# Reading an error band: when is $\omega_0+k$ good enough?

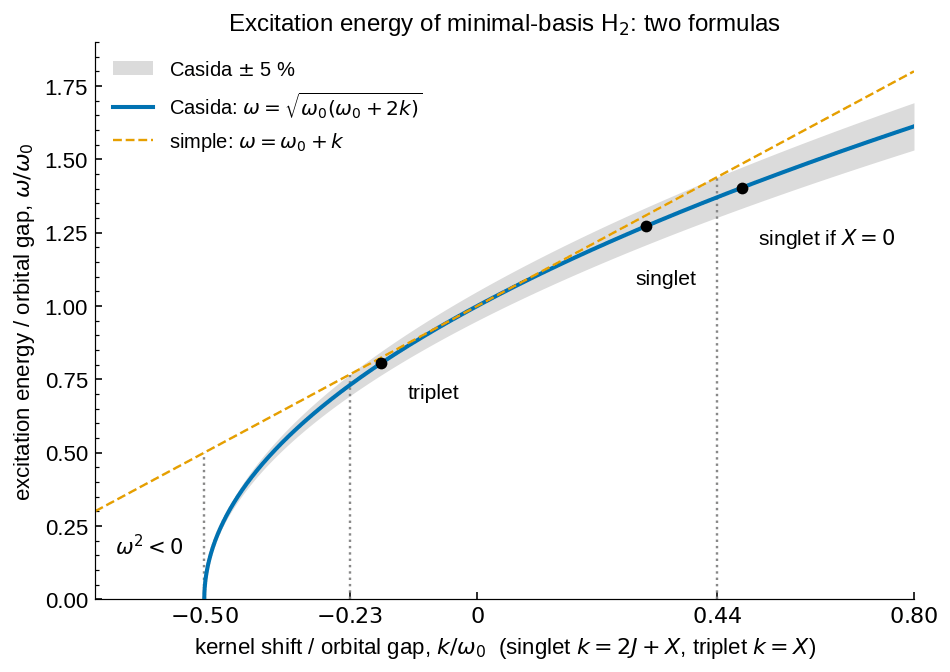

The curves give two excitation energies for the same model: H₂ near its equilibrium bond length, with two orbitals and time-dependent density-functional theory (adiabatic local exchange, no correlation). Here $\omega_0$ is the orbital gap and $k$ the kernel's shift, built from a Hartree part $J>0$ and an exchange part $X<0$.

**1. Choose the reference.** The grey band surrounds the blue Casida curve, so it measures error against the full solution of this model, not against the real molecule.

**2. Find the exits.** Follow the dashed line outwards from $k=0$. It leaves through the top of the band on both sides, and dotted lines carry the exits down to the axis. The simple formula is therefore within 5 % for

$$-0.23\le k/\omega_0\le 0.44 .$$

**3. Explain the lopsided range.** With $s=k/\omega_0$, the squares of the two formulas, in units of $\omega_0^2$, differ by

$$(1+s)^2-(1+2s)=s^2 .$$

This is the same for $+s$ and $-s$, but on the left it is compared with a smaller energy. You can see the allowance shrink: the band narrows towards the blue curve's foot.

**4. Place your states.** One black dot lies outside the range. Its label tells you which part of the kernel was left out. Restoring that part moves the state left by about 0.18, back into the range. The same shift takes the triplet from $k=0$ to its dot, leaving it only about 0.05 from the nearer limit.

**5. Check what happens beyond the exit.** Go up the leftmost dotted line. Where Casida's energy reaches zero, marking the onset of a triplet instability, the simple formula still returns half the orbital gap. It gives no warning.

**For another tolerance $p$,** set $c=(1+p)^2-1$; the limits are $s=c\pm\sqrt{c^2+c}$. At 2 % they are $-0.16$ and $0.25$. Check the dots again: none now qualifies.